\section*{The continuum string potential and the critical channelling angle}

A fast ion moving almost parallel to a row of atoms receives a long sequence of small deflections. We derive the potential that describes their joint effect, the largest angle at which it keeps the ion away from the row, and the fraction of an aligned beam that escapes this steering. At each \textbf{Predict}, write down an answer before reading on.

\subsection*{Premises and conventions}

Let $q$ be the elementary charge, and abbreviate $e^2=q^2/(4\pi\varepsilon_0)$.

\begin{enumerate}
\item The ion has charge $Z_1q$, mass $M_1$ and kinetic energy $E$ outside the crystal. It moves classically and non-relativistically, without energy loss.

\item The crystal has $N$ atoms per unit volume, of atomic number $Z_2$ and mass $M_2$. They lie on equivalent parallel rows, called strings, with spacing $d$ along each string. The potential is calculated with the atoms fixed at their sites, and the ion feels the nearest string alone. The coordinate $z$ runs along that string, and $r$ is the distance from it. The surface is an abrupt plane normal to $z$.

\item At a distance $R$ from one atom the ion has Lindhard's model potential energy
\begin{equation}
V(R)=Z_1Z_2e^2\left(\frac{1}{R}-\frac{1}{\sqrt{R^2+b^2}}\right),\qquad b=Ca .
\label{eq:atom}
\end{equation}
We assume $C^2=3$, so that $C=\sqrt{3}$, and we assume the Thomas--Fermi screening length
\begin{equation}
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},
\label{eq:screen}
\end{equation}
where $a_0$ is the Bohr radius.

\item The local angle $\psi$ between the velocity and the string is small, and the potential energy is small compared with $E$. The transverse advance in one period, $\psi d$, is small compared with $r$:
\begin{equation}
\eta=\frac{\psi d}{r}\ll 1 .
\label{eq:eta}
\end{equation}

\item An ion with enough transverse energy to come closer to the string than a distance $r_{\min}$ counts as non-channelled. It gives the same yield of close encounters with nuclei as an ion in a randomly oriented target. The other ions count as channelled and give none. We take $r_{\min}$ to be the root-mean-square thermal displacement of an atom perpendicular to the string, in the Debye model.
\end{enumerate}

The results below hold under these five premises.

\subsection*{Step 1: from separate kicks to a smooth force}

The potential energy due to the whole string is periodic in $z$:
\begin{equation}
W(r,z)=\sum_{n=-\infty}^{\infty}V\!\left(\sqrt{r^2+(z-nd)^2}\right).
\end{equation}
The sum converges because Eq.~\eqref{eq:atom} falls as $R^{-3}$ for $R\gg b$.

\begin{quote}
\textbf{Predict.} Which property of $W$ fixes the transverse momentum gained in one period: its peak value or its average?
\end{quote}

By premise 4 we may hold $r$ and the speed $v$ constant during one period, which lasts a time $d/v$. Integrating the radial force over that time gives
\begin{equation}
\Delta p_r=-\frac1v\int_0^d\frac{\partial W}{\partial r}\,\mathrm{d}z=-\frac dv\,U'(r),
\qquad U(r)=\frac1d\int_0^dW(r,z)\,\mathrm{d}z .
\end{equation}
The mean force, $\Delta p_r$ divided by $d/v$, is therefore $-U'(r)$: the average governs the motion. Now substitute $z-nd\to z$ in the $n$th term of $W$. The shifted intervals cover the whole axis once, and the terms are positive, so sum and integral may be interchanged:
\begin{equation}
U(r)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)\mathrm{d}z .
\label{eq:average}
\end{equation}

\subsection*{Step 2: the string potential}

\begin{quote}
\textbf{Predict.} Each of the two terms of Eq.~\eqref{eq:atom} gives a divergent integral in Eq.~\eqref{eq:average}. What kind of function survives in their difference?
\end{quote}

Cut the integral off at $z=\pm L$. For any $s>0$,
\begin{equation}
\int_{-L}^{L}\frac{\mathrm{d}z}{\sqrt{s^2+z^2}}=2\ln\frac{L+\sqrt{L^2+s^2}}{s}.
\end{equation}
The first term has $s=r$ and the second has $s=\sqrt{r^2+b^2}$. Their difference is
\begin{equation}
2\ln\frac{\sqrt{r^2+b^2}}{r}+2\ln\frac{L+\sqrt{L^2+r^2}}{L+\sqrt{L^2+r^2+b^2}} .
\end{equation}
As $L\to\infty$ the last fraction tends to 1 and its logarithm vanishes. What remains is the continuum string potential,
\begin{equation}
\boxed{U(r)=\frac{Z_1Z_2e^2}{d}\ln\left[1+\left(\frac{Ca}{r}\right)^2\right].}
\label{eq:string}
\end{equation}
It grows logarithmically as $r\to0$ and falls as $r^{-2}$ for $r\gg b$. The force
\begin{equation}
-U'(r)=\frac{2Z_1Z_2e^2}{d}\,\frac{b^2}{r\,(r^2+b^2)}
\end{equation}
is positive, so $U$ decreases monotonically, and each positive value of $U$ belongs to one radius.

\subsection*{Step 3: transverse energy}

\begin{quote}
\textbf{Predict.} The averaging has removed $z$ from the potential. What is conserved besides the total energy?
\end{quote}

With no force along the string, the momentum $p_z$ is constant. Subtracting $p_z^2/(2M_1)$ from the conserved total energy leaves a second constant, the transverse energy
\begin{equation}
E_\perp=\frac{p_\perp^2}{2M_1}+U(r)=(E-U)\sin^2\psi+U(r).
\end{equation}
Here we used $p_\perp=p\sin\psi$ and $p^2/(2M_1)=E-U$. Premise 4 lets us replace $(E-U)\sin^2\psi$ by $E\psi^2$, giving
\begin{equation}
E_\perp=E\psi^2+U(r).
\label{eq:transverse}
\end{equation}
The surface is normal to $z$ and gives no transverse impulse. An ion incident at an angle $\psi_{\rm in}$ and entering at a distance $r_{\rm in}$ therefore has
\begin{equation}
E_\perp=E\psi_{\rm in}^2+U(r_{\rm in}).
\label{eq:entry}
\end{equation}

\subsection*{Step 4: the critical angle}

\begin{quote}
\textbf{Predict.} Form an angle from the energies $E$ and $Z_1Z_2e^2/d$. How will it change if $E$ is multiplied by four?
\end{quote}

Since $E\psi^2\ge0$, Eq.~\eqref{eq:transverse} confines the ion to the region $U(r)\le E_\perp$. Thus $r\ge r_t$, where $U(r_t)=E_\perp$. An ion whose transverse motion points straight at the string reaches $r_t$ and turns back there.

Take an ion that enters far from the string, so that $U(r_{\rm in})\to0$ and $E_\perp=E\psi_{\rm in}^2$. Dividing $U(r_t)=E_\perp$ by $E$ gives
\begin{equation}
\psi_{\rm in}^2=\frac{\psi_1^2}{2}\ln\left(1+\frac{b^2}{r_t^2}\right),
\qquad
\boxed{\psi_1=\sqrt{\frac{2Z_1Z_2e^2}{Ed}}.}
\label{eq:psione}
\end{equation}
This defines Lindhard's characteristic angle $\psi_1$, which halves when $E$ is multiplied by four. Solving for the turning radius,
\begin{equation}
r_t=\frac{b}{\sqrt{\exp(2\psi_{\rm in}^2/\psi_1^2)-1}},
\end{equation}
shows that a steeper ion comes closer. At $\psi_{\rm in}=\psi_1$ the turning radius is $0.396\,b$.

By premise 5 the ion is channelled if $r_t\ge r_{\min}$, that is, if $E_\perp\le U(r_{\min})$. The limiting case defines the critical angle:
\begin{equation}
\boxed{\psi_c=\sqrt{\frac{U(r_{\min})}{E}}=\psi_1\sqrt{\frac12\ln\left[1+\left(\frac{Ca}{r_{\min}}\right)^2\right]}.}
\label{eq:critical}
\end{equation}
Screening and thermal motion thus enter through the logarithm, while $\psi_1$ carries the dependence on energy. For a finite entry distance $r_{\rm in}\ge r_{\min}$, Eq.~\eqref{eq:entry} gives the smaller limit
\begin{equation}
\psi_{\rm in}\le\sqrt{\frac{U(r_{\min})-U(r_{\rm in})}{E}} .
\label{eq:finite}
\end{equation}

\subsection*{Step 5: checking the averaging}

\begin{quote}
\textbf{Predict.} Is condition \eqref{eq:eta} hardest to meet at the turning point?
\end{quote}

It is not: for an ion aimed at the string, $\psi$ vanishes there. To bound $\eta$ along the whole path of any channelled ion, use $E\psi^2\le U(r_{\min})-U(r)$ and Eq.~\eqref{eq:string}:
\begin{equation}
\psi^2\le\frac{\psi_1^2}{2}\left[\ln\frac{r^2}{r_{\min}^2}-\ln\frac{r^2+b^2}{r_{\min}^2+b^2}\right]\le\psi_1^2\ln\frac{r}{r_{\min}} .
\end{equation}
The second inequality holds because $r\ge r_{\min}$ makes the subtracted logarithm non-negative. With $y=r/r_{\min}$ we obtain $\eta^2\le(\psi_1d/r_{\min})^2(\ln y)/y^2$. The derivative of $(\ln y)/y^2$ is $(1-2\ln y)/y^3$, so its maximum lies at $\ln y=1/2$, and
\begin{equation}
\eta\le\eta_*=\frac{\exp(-1/2)}{\sqrt2}\,\frac{\psi_1d}{r_{\min}} .
\label{eq:bound}
\end{equation}
The bound falls as $E^{-1/2}$. A sufficient condition for Eq.~\eqref{eq:eta} is therefore an energy high enough to make $\eta_*$ small.

\subsection*{Step 6: the minimum yield}

\begin{quote}
\textbf{Predict.} The beam is now parallel to the strings. Which ions still fail to be channelled?
\end{quote}

With $\psi_{\rm in}=0$, Eq.~\eqref{eq:entry} gives $E_\perp=U(r_{\rm in})$. This exceeds $U(r_{\min})$ for the ions that enter inside a disc of area $\pi r_{\min}^2$ around a string.

A slab of thickness $d$ contains one atom of each string and $Nd$ atoms per unit area. Each string therefore occupies an area $1/(Nd)$, which we represent by a disc of radius $r_0=(\pi Nd)^{-1/2}$, with $r_0>r_{\min}$. For a uniform beam the non-channelled fraction is the ratio of the two areas. By premise 5 it equals the close-encounter yield relative to a randomly oriented target:
\begin{equation}
\boxed{\chi_{\min}=\frac{r_{\min}^2}{r_0^2}=Nd\,\pi r_{\min}^2 .}
\label{eq:yield}
\end{equation}
Tilting the beam adds $E\psi_{\rm in}^2$ to the transverse energy of every ion and cannot reduce this fraction, so it is a minimum.

\subsection*{Step 7: the thermal distance}

\begin{quote}
\textbf{Predict.} How many Cartesian components of an atom's displacement contribute to $r_{\min}^2$?
\end{quote}

The two components perpendicular to the string contribute. At temperature $T$ a quantum harmonic oscillator of mass $M_2$ and angular frequency $\omega$ has the mean-square displacement $[\hbar/(2M_2\omega)]\coth[\hbar\omega/(2k_BT)]$. The Debye model weights the frequencies by $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$, where $\Theta$ is the Debye temperature. Averaging, doubling for the two components and setting $x=\omega/\omega_D$ gives
\begin{equation}
r_{\min}^2=\frac{3\hbar^2}{M_2k_B\Theta}\int_0^1x\coth\left(\frac{\Theta x}{2T}\right)\mathrm{d}x .
\label{eq:thermal}
\end{equation}

\subsection*{Illustration: 1 MeV protons along Si $\langle110\rangle$}

Take $Z_1=1$, $Z_2=14$, $M_2=28.1$~amu and $T=300$~K, with the compiled Debye temperature of silicon, $\Theta=645$~K (R{\aa}sander 2015). We model the crystal as a diamond lattice with an assumed cube edge $a_L=5.4$~\AA. The numbers below belong to this model.

\begin{quote}
\textbf{Predict.} What is the atomic spacing along a $[110]$ string?
\end{quote}

The diamond lattice consists of two face-centred cubic lattices displaced by $(a_L/4)(1,1,1)$. A $[110]$ line stays in one $(001)$ plane, and each such atomic plane belongs to one sublattice. The spacing is thus the length of the translation $(a_L/2)(1,1,0)$, namely $d=a_L/\sqrt2=3.82$~\AA. Eight atoms per cube give $N=8/a_L^3=50.8$~nm$^{-3}$ and $r_0=1.28$~\AA.

Equation~\eqref{eq:screen} gives $a=0.180$~\AA, hence $b=0.311$~\AA. The prefactor of the string potential is $Z_1Z_2e^2/d=52.8$~eV. Equation~\eqref{eq:thermal} gives $r_{\min}=0.0916$~\AA, where the potential reaches $U(r_{\min})=133$~eV.

The small parameters of the premises are as follows. The kinetic energy is 0.107\,\% of the proton's rest energy, and $U(r_{\min})$ is 0.0133\,\% of $E$. Equation~\eqref{eq:bound} gives $\eta_*=0.184$, so a channelled proton advances transversely by less than a fifth of its distance from the string in one period.

Equations~\eqref{eq:psione}, \eqref{eq:critical} and \eqref{eq:yield} now give
\begin{equation}
\psi_1=0.589^\circ,\qquad
\psi_c=1.12\,\psi_1=0.662^\circ,\qquad
\chi_{\min}=0.511\,\% .
\end{equation}
For a proton entering at the edge of its string's disc, $r_{\rm in}=r_0$, Eq.~\eqref{eq:finite} lowers the limiting angle from $\psi_c$ to $0.654^\circ$. When the beam is aligned with the strings, 99.5\,\% of the protons in the model are channelled.

The limiting angle of Eq.~\eqref{eq:finite} rises steeply from zero at $r_{\rm in}=r_{\min}$ and then levels off, as the figure shows for entry distances up to $r_0$ along Si $\langle110\rangle$ at $T=300$~K. At 1 MeV it has already reached $0.85\,\psi_c$ at $r_{\rm in}=b$, and at four times that energy it is halved at every distance. Protons below the curve for their energy are channelled, while those entering inside $r_{\min}$ are not channelled at any angle and make up $\chi_{\min}$.

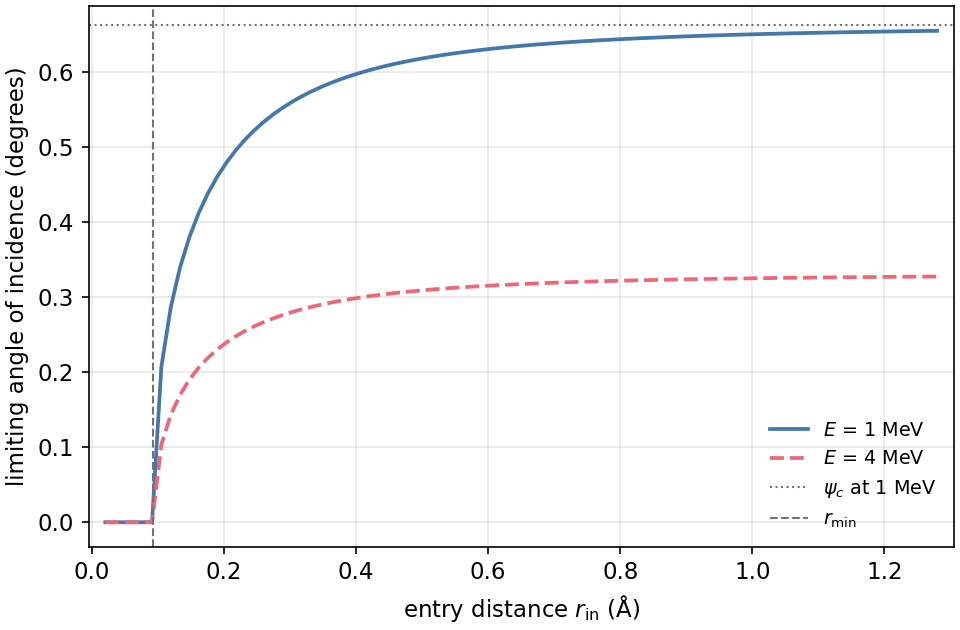

